# How the guaranteed power of a five-tool comparison responds to a change

## Question

Five rapid thermal anneal tools process $n$ monitor wafers each, one wafer per run, and the sheet resistance of every wafer is measured. A one-way F test decides whether the five tool means are equal. The base plan has $n=4$ runs per tool, a significance level of 0.05 and a difference of $D=2$ % between the highest and the lowest tool mean that the test should detect. The run-to-run standard deviation is assumed to be $\sigma=1$ %. Both percentages refer to the common target sheet resistance.

Nothing is known about the three tools between the extremes. The *guaranteed power* is therefore the smallest probability of rejecting equality over all positions of these three means. How does it respond to each of these changes, made one at a time from the base plan?

1. The run variance $\sigma^2$ is halved.
2. The number of runs per tool is doubled.
3. The difference $D$ to be detected is halved.
4. The significance level is lowered from 0.05 to 0.01.

A fifth change concerns the tools themselves: one tool moves from the midpoint of the range to its upper end. Here the response is that of the power for this particular set of means.

## The result to reason from

**Model.** Run $j$ on tool $i$ gives $y_{ij}=\mu_i+\varepsilon_{ij}$, with independent normal errors of mean zero and common variance $\sigma^2$. There are $a$ tools with $n\ge 2$ runs each. Write $\bar\mu$ for the average of the $\mu_i$, and $\tau_i=\mu_i-\bar\mu$. The statistic is

$$F=\frac{n\sum_i(\bar y_i-\bar y)^2/(a-1)}{\sum_{i,j}(y_{ij}-\bar y_i)^2/[a(n-1)]}.$$

**Noncentrality.** The scaled tool averages $\sqrt n\,\bar y_i/\sigma$ are independent normals of unit variance with means $\sqrt n\,\mu_i/\sigma$. Subtracting their average projects them onto the $a-1$ dimensions orthogonal to $(1,\dots,1)$. The squared length of the projected vector is a noncentral chi-square variable $X$ with $\nu_1=a-1$ degrees of freedom. Its noncentrality is the squared length of the projected mean vector:

$$\lambda=\frac{n}{\sigma^2}\sum_i\tau_i^2 .$$

This convention has no factor 1/2 in $\lambda$. The error sum of squares divided by $\sigma^2$ is an independent central chi-square variable $W$ with $\nu_2=a(n-1)$ degrees of freedom.

**Least-favourable means.** Let $m$ be the midpoint between the extreme means, which then lie at $m\pm D/2$. Put the other $a-2$ means at $m+d_i$, with $|d_i|\le D/2$. Since $\sum_i(\mu_i-\bar\mu)^2=\sum_i(\mu_i-m)^2-a(\bar\mu-m)^2$,

$$\sum_i\tau_i^2=\frac{D^2}{2}+\sum d_i^2-\frac1a\Big(\sum d_i\Big)^2 .$$

The Cauchy–Schwarz inequality gives $(\sum d_i)^2\le(a-2)\sum d_i^2$, so

$$\sum_i\tau_i^2\ \ge\ \frac{D^2}{2}+\frac2a\sum d_i^2\ \ge\ \frac{D^2}{2}.$$

Equality holds when every $d_i$ is zero, and in no other case. Hence

$$\boxed{\lambda_{\min}=\frac{nD^2}{2\sigma^2}},$$

reached when all other means lie midway between the extremes.

**From noncentrality to power.** A noncentral chi-square variable is a Poisson mixture: draw $J$ from a Poisson distribution of mean $\lambda/2$, then draw $X$ from a central chi-square distribution with $\nu_1+2J$ degrees of freedom. Let $g(J)$ be the probability of rejection for given $J$. It increases with $J$, because each step adds an independent positive variable to $X$. Differentiating the Poisson weights gives

$$\frac{d}{d\lambda}\,\mathrm E\,g(J)=\tfrac12\,\mathrm E\,[g(J+1)-g(J)]>0 .$$

At fixed $n$, $a$ and significance level, the power thus rises with $\lambda$. The smallest $\lambda$ gives the smallest power, and the guaranteed power is the power at $\lambda_{\min}$.

## First answer: by reasoning

**1. Run variance halved.** $\lambda_{\min}$ is inversely proportional to $\sigma^2$, so it doubles. The degrees of freedom and the critical value stay the same. The power rises.

**2. Runs doubled.** $\lambda_{\min}$ doubles again, but now $\nu_2=5(n-1)$ grows as well. The power should therefore rise by more than in change 1. The argument has three steps.

- Split the larger error sum into $W=W_1+W_2$, where $W_1$ has the degrees of freedom of the base plan. An F test that uses $W_1$ and discards $W_2$ has exactly the power of change 1.
- Given $X$ and $W$, the fraction $W_1/W$ has a distribution free of $\lambda$ and independent of $X$ and $W$. The discarding test is therefore equivalent in level and power to a randomised test based on $B=X/(X+W)$.
- The ratio of the density of $B$ at $\lambda>0$ to that at $\lambda=0$ increases with $B$, as the density given below shows. By the Neyman–Pearson lemma the most powerful test based on $B$ rejects for large $B$, which is the full F test. The discarding test has no sharp cutoff in $B$, so it is strictly weaker.

**3. Difference halved.** $\lambda_{\min}$ is proportional to $D^2$ and falls to one quarter. The power falls, but it stays above the significance level, which is its value at $\lambda=0$. Doubling $\sigma$ at the old $D$ would have the same effect, since $D$ and $\sigma$ enter through their ratio.

To restore $\lambda_{\min}$ at the halved difference, $n$ must be multiplied by four, to 16 runs per tool. The additional error degrees of freedom then lift the power above its base value, by the argument of change 2.

**4. Stricter level.** $\lambda_{\min}$ does not change. The critical value rises, the rejection region shrinks and the power falls. The size of the fall has a bound. When the level is increased slightly, the power gained per unit of level equals the density ratio at the cutoff. This ratio is smaller at a lower cutoff, so power is a concave function of the level, starting from zero. Dividing the level by five therefore divides the power by less than five.

**5. One middle tool moves to the upper end.** Now one $d_i$ equals $D/2$ and the other two are zero. For $a=5$,

$$\sum_i\tau_i^2=\frac{D^2}{2}+\Big(1-\frac15\Big)\frac{D^2}{4}=\frac{7D^2}{10}.$$

The noncentrality is 7/5 of its minimum, and the power rises although the range $D$ is unchanged. A move to the lower end has the same effect, because $d_i$ enters as a square. The guaranteed power of the plan does not move, since it refers to the least-favourable positions.

## Second answer: by calculation

**Formulas for five tools.** Here $\nu_1=4$. Set $b=\nu_2/2=5(n-1)/2$. For given $J=j$ the variable $B=X/(X+W)$ has a beta distribution with parameters $2+j$ and $b$. Averaging its density over the Poisson weights gives

$$p_\lambda(x)=b(b+1)\,e^{-\lambda/2}\,x(1-x)^{b-1}\,{}_1F_1\!\Big(b+2;\,2;\,\frac{\lambda x}{2}\Big),\qquad 0<x<1,$$

where ${}_1F_1(p;q;z)=\sum_j (p)_j z^j/[(q)_j\,j!]$ and $(p)_j=\Gamma(p+j)/\Gamma(p)$. At $\lambda=0$ the function ${}_1F_1$ equals 1. The density ratio is therefore $p_\lambda/p_0=e^{-\lambda/2}\,{}_1F_1$. All coefficients of its series are positive, so it increases with $x$, as used above.

The test rejects when $B>x_c$. Integrating $p_0$ from $x_c$ to 1 and setting the result equal to the significance level $\alpha$ gives

$$(1-x_c)^b(1+b\,x_c)=\alpha .$$

The left side decreases from 1 to 0 on the interval, so there is one root. The corresponding critical value of the F statistic is

$$F_c=\frac{b\,x_c}{2(1-x_c)},$$

and the power is

$$\Pi=\int_{x_c}^{1}p_\lambda(x)\,dx .$$

**Base plan.** The minimum noncentrality is

$$\lambda_{\min}=\frac{nD^2}{2\sigma^2}=8.$$

With $b=7.50$ the root is $x_c=0.449$, which corresponds to $F_c=3.06$. The integral gives a guaranteed power of 0.464. If two tools really differ by $D$, the plan thus misses the difference with a probability of at most 0.536 under the model.

Integrating $p_\lambda$ from $x_c$ to 1 at $\lambda_{\min}$ gives the guaranteed power, plotted here against $D$ with $n=4$, $\sigma=1$ % and a level of 0.05, except for the one change named on each curve. At the base difference of 2 %, doubling the runs raises the power more than halving the run variance does, and the stricter level of 0.01 lowers it. Halving $D$ is a move down the base curve to the other marked line.

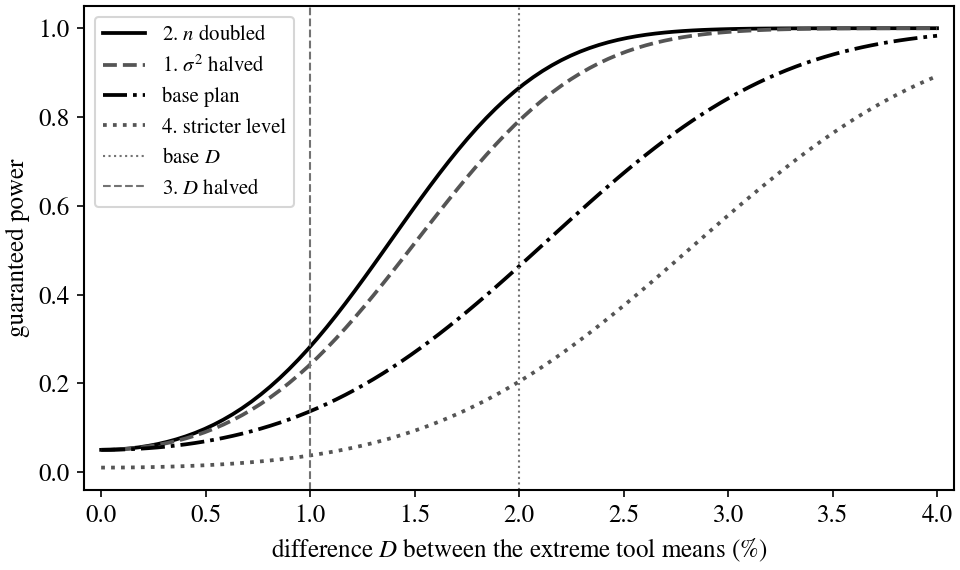

**The changes.** Each row repeats the same three steps: noncentrality, cutoff, integral.

| Case | $\lambda$ | $\nu_2$ | $F_c$ | Power | Change in power |
|---|---|---|---|---|---|
| Base plan | 8 | 15 | 3.06 | 0.464 | – |
| 1. $\sigma^2$ halved | 16 | 15 | 3.06 | 0.791 | 0.328 |
| 2. $n$ doubled to 8 | 16 | 35 | 2.64 | 0.866 | 0.402 |
| 3. $D$ halved | 2 | 15 | 3.06 | 0.137 | -0.327 |
| 3a. $D$ halved, $n$ raised to 16 | 8 | 75 | 2.49 | 0.574 | 0.110 |
| 4. Level lowered to 0.01 | 8 | 15 | 4.89 | 0.204 | -0.260 |
| 5. One middle tool at the upper end | 11.2 | 15 | 3.06 | 0.619 | 0.156 |

All signs agree with the reasoning. The sizes add the following:

- **Changes 1 and 2** share the same $\lambda$. Their powers differ by 0.074, which is the contribution of the additional error degrees of freedom.
- **Change 3** leaves a power of 0.137, compared with a floor of 0.05 set by the significance level. Case 3a recovers the base power and exceeds it by 0.110.
- **Change 4** divides the power by 2.27, which respects the bound of five.
- **Change 5** shows what the least-favourable assumption withholds. For these particular means the power is 0.619, while the plan guarantees 0.464.

## Procedure for a new change

1. Find the factor by which $nD^2/(2\sigma^2)$ changes. If $n$, $a$ and the level are fixed, its direction gives the sign of the response.
2. If $n$ changes, update $b$ and $x_c$ too. More runs raise the power through both $\lambda$ and $\nu_2$.
3. If the level changes, keep $\lambda$ and recompute $x_c$.
4. Evaluate $\Pi$ for the size of the response.

The formulas in $b$ apply to five tools with equal numbers of runs. The expression for $\lambda_{\min}$ holds for any $a\ge2$ under the stated model.